## Damping and the tunnelling density of states at the Fermi level

**Statement.** For a two-dimensional band, the tunnelling density of states $N_T(\omega)=\sum_k A(k,\omega)$, per unit area and summed over both spins, obeys at the Fermi level

$$N_T(\mu)=N_0\,Z\,\frac{m^*}{m}=\frac{N_0}{1+\lambda},\qquad \lambda=\frac{m}{\hbar^2k_F}\,\frac{\partial\,\mathrm{Re}\,\Sigma}{\partial k},$$

if $\mathrm{Im}\,\Sigma(k,\mu)=0$. In the model below, a constant damping $\Gamma=-\mathrm{Im}\,\Sigma>0$ changes this to first order into

$$N_T(\mu)\simeq\frac{N_0}{1+\lambda}\left[1-\frac{\gamma}{\pi E_b}\right],\qquad \gamma=Z\Gamma,\quad E_b=\frac{m}{m^*}\,\varepsilon_F .$$

Here $E_b$ is the depth of the band step below $\mu$, and $\gamma$ is its broadening.

**Conventions.** $\Sigma$ is the retarded self-energy, $\omega$ is an energy, $\varepsilon_k=\hbar^2k^2/2m$, $\varepsilon_F=\varepsilon_{k_F}$ and $N_0=m/\pi\hbar^2$. The wavevector $k_F$ solves $\mu-\varepsilon_k-\mathrm{Re}\,\Sigma(k,\mu)=0$. With derivatives taken at $(k_F,\mu)$, $Z^{-1}=1-\partial_\omega\mathrm{Re}\,\Sigma$ and $m/m^*=Z(1+\lambda)$.

**Where the assumption enters.** The spectral function is

$$A(k,\omega)=\frac1\pi\,\frac{\Gamma}{[\omega-\varepsilon_k-\mathrm{Re}\,\Sigma(k,\omega)]^2+\Gamma^2}.$$

For $\Gamma\to0$ at $\omega=\mu$ it becomes $\delta(\mu-\varepsilon_k-\mathrm{Re}\,\Sigma(k,\mu))$. If $k_F$ is the single root and $1+\lambda>0$, then $\sum_k\to N_0\int_0^\infty d\varepsilon$ gives $N_0/(1+\lambda)$. The frequency derivative of $\Sigma$ does not enter.

**Proof of the correction.** Let $\Gamma$ be constant and let

$$\mathrm{Re}\,\Sigma=\Sigma_0+\lambda\varepsilon_k+(1-Z^{-1})(\omega-\mu),$$

with $Z>0$ and $1+\lambda>0$, for all $k$ and for $\omega$ across the step and up to $\mu$. The definition of $k_F$ gives $\mu-\Sigma_0=(1+\lambda)\varepsilon_F$, so the square bracket in $A$ equals $(\omega-\mu)/Z+(1+\lambda)(\varepsilon_F-\varepsilon_k)$. Integration over $\varepsilon$ yields

$$N_T(\omega)=\frac{N_0}{1+\lambda}\left[\frac12+\frac1\pi\arctan\frac{\omega-\mu+E_b}{\gamma}\right].$$

This is a step centred at $\mu-E_b$. It reaches one quarter and three quarters of its height at distances $\gamma$ below and above the centre. At $\omega=\mu$, the identity $\arctan(1/x)=\pi/2-\arctan x$ for $x>0$ gives the fractional loss

$$\delta=\frac1\pi\arctan\frac{\gamma}{E_b}\simeq\frac{\gamma}{\pi E_b}.$$

The loss is the part of the Lorentzian that would lie at $\varepsilon<0$, where the band has no states. $\blacksquare$

**Size for a surface-band step.** Take a model of the Ag(111) surface band with an assumed step depth $E_b=$ 65 meV and an assumed broadening $\gamma=$ 3 meV. The first-order loss is 1.469%, and the full arctangent gives 1.468%. These numbers belong to the model, not to silver.

The arctangent step $N_T(\omega)$ from the proof is plotted in units of $N_0/(1+\lambda)$, with $E_b$ held at 65 meV and $\gamma$ equal to 3 meV or 12 meV. Both curves pass through half height at $\mu-E_b$, but the broader step is still visibly short of full height at the Fermi level, by 5.8%.

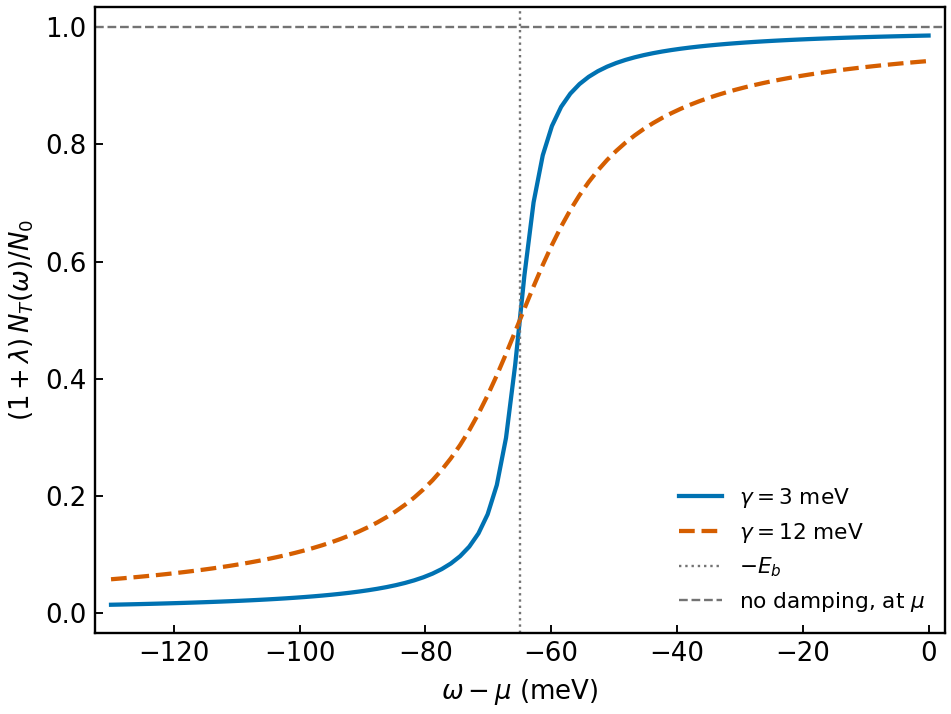

Let both electrodes be at zero temperature, the tip density of states constant, and the tunnelling matrix element independent of $k$ and voltage. The surface band's part of the zero-bias $dI/dV$ is then proportional to $N_T(\mu)$ and falls by the same fraction.

**Consequence.** For $\lambda=0$ the self-energy of the model depends on frequency alone. Its real part leaves $N_T(\mu)=N_0$ for every $Z$, but its imaginary part lowers the value by the fraction $\Gamma/(\pi\varepsilon_F)$ to first order, because $\gamma/E_b=\Gamma/\varepsilon_F$ there.